# Axial decay length of a coaxial germanium cell

## Problem

A cylindrical gate-all-around memory cell has a germanium channel of radius $R=$ 20 nm. SiO$_2$ fills the space between the channel and a metal gate of inner radius $R_g=$ 30 nm. The temperature is 300 K.

- Relative permittivity of Ge: $\varepsilon_s=$ 16.2 (compiled value, Ioffe Institute).
- Relative permittivity of the oxide: $\varepsilon_{ox}=$ 4 (assumed).

The gate covers $z>0$ at constant potential. Fixed and trapped charges do not vary with $z$, and mobile charge is neglected. A neighbouring cell imposes an axisymmetric disturbance at $z=0$, which vanishes as $z\to\infty$.

Find the slowest axial decay length $\lambda$ of the disturbance, and the distance over which that mode falls tenfold.

## Solution

**1. Modes.** Subtract the $z$-independent potential far from the disturbed end. The fixed charges cancel, so the remainder $\phi$ obeys Laplace's equation in each material and vanishes at the gate. Setting $\phi=f(r)e^{-kz}$ with $k>0$ gives

$$\frac1r\frac{d}{dr}\left(r\frac{df}{dr}\right)+k^2f=0 .$$

The solution that is finite on the axis and zero at the gate is

$$f=\begin{cases}A\,J_0(kr), & r<R\\ B\,D(r), & R<r<R_g\end{cases}$$

$$D(r)=J_0(kr)Y_0(kR_g)-Y_0(kr)J_0(kR_g).$$

**2. Matching.** At $r=R$, both $f$ and $\varepsilon\,df/dr$ are continuous. With $J_0'=-J_1$ and $Y_0'=-Y_1$, dividing the second condition by the first gives

$$\varepsilon_s\frac{J_1(kR)}{J_0(kR)}=\varepsilon_{ox}\frac{J_1(kR)Y_0(kR_g)-Y_1(kR)J_0(kR_g)}{J_0(kR)Y_0(kR_g)-Y_0(kR)J_0(kR_g)},$$

provided that neither denominator vanishes.

**3. Numerical root.** Let $x=kR_g$, so that $kR=x\,R/R_g$ with $R/R_g=$ 0.667. A root is

$$x=1.491,\qquad k=\frac{x}{R_g}=0.04971\ \text{nm}^{-1}.$$

**4. Why this is the slowest mode.** The root lies below the first zero of $J_0$, $j_{0,1}=$ 2.405. Hence $J_0(kr)>0$ throughout the cell. Moreover,

$$\frac{d}{dy}\frac{Y_0(y)}{J_0(y)}=\frac{2}{\pi y J_0(y)^2}>0\qquad(0<y<j_{0,1}),$$

so $D(r)>0$ for $R\le r<R_g$. Both denominators are therefore nonzero, and continuity gives $A$ and $B$ the same sign: $f$ has no node inside the gate. Modes with different $k$ are orthogonal with the positive weight $\varepsilon r$, so two node-free modes cannot coexist. By Sturm's oscillation theorem, the node-free mode has the smallest $k$.

**5. Result.**

$$\lambda=\frac1k=\frac{30\ \text{nm}}{1.491}=20.1\ \text{nm}.$$

The mode falls tenfold over

$$\lambda\ln 10=46.3\ \text{nm}.$$

**6. Check with equal permittivities.** For $\varepsilon_s=\varepsilon_{ox}$, cross-multiply the matching equation and use

$$J_1(y)Y_0(y)-J_0(y)Y_1(y)=\frac{2}{\pi y}.$$

It reduces to $J_0(kR_g)=0$, whose first root gives

$$\lambda=\frac{R_g}{j_{0,1}}=12.5\ \text{nm},$$

independent of $R$. In this model, the permittivity contrast lengthens the decay by a factor of 1.61.

The axial decay length $\lambda$ is plotted against the gate radius $R_g$ for a fixed channel radius $R=$ 20 nm, with $\varepsilon_s=$ 16.2 and $\varepsilon_{ox}=$ 4, together with the equal-permittivity result $R_g/j_{0,1}$. The germanium cell has the longer decay length throughout the plotted range, and the two curves draw together as the oxide shell becomes thin.

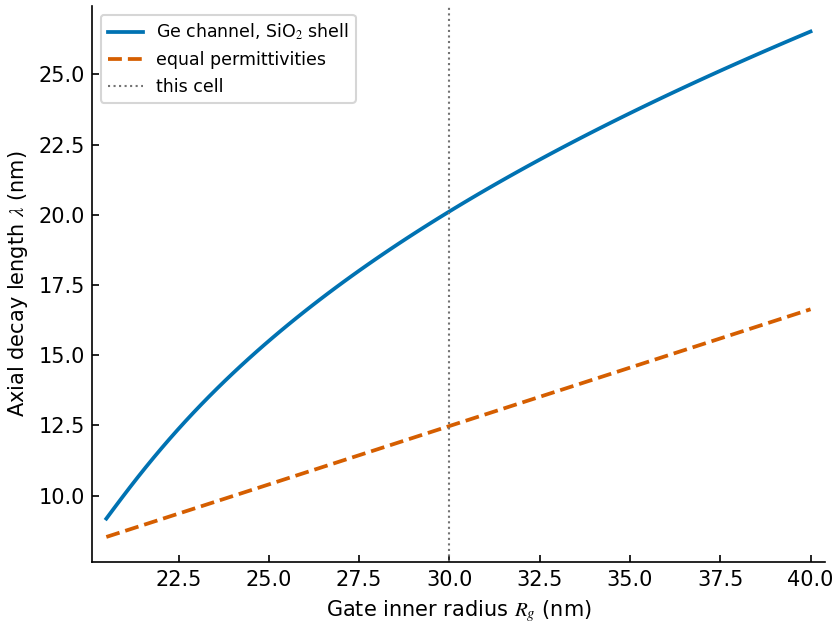

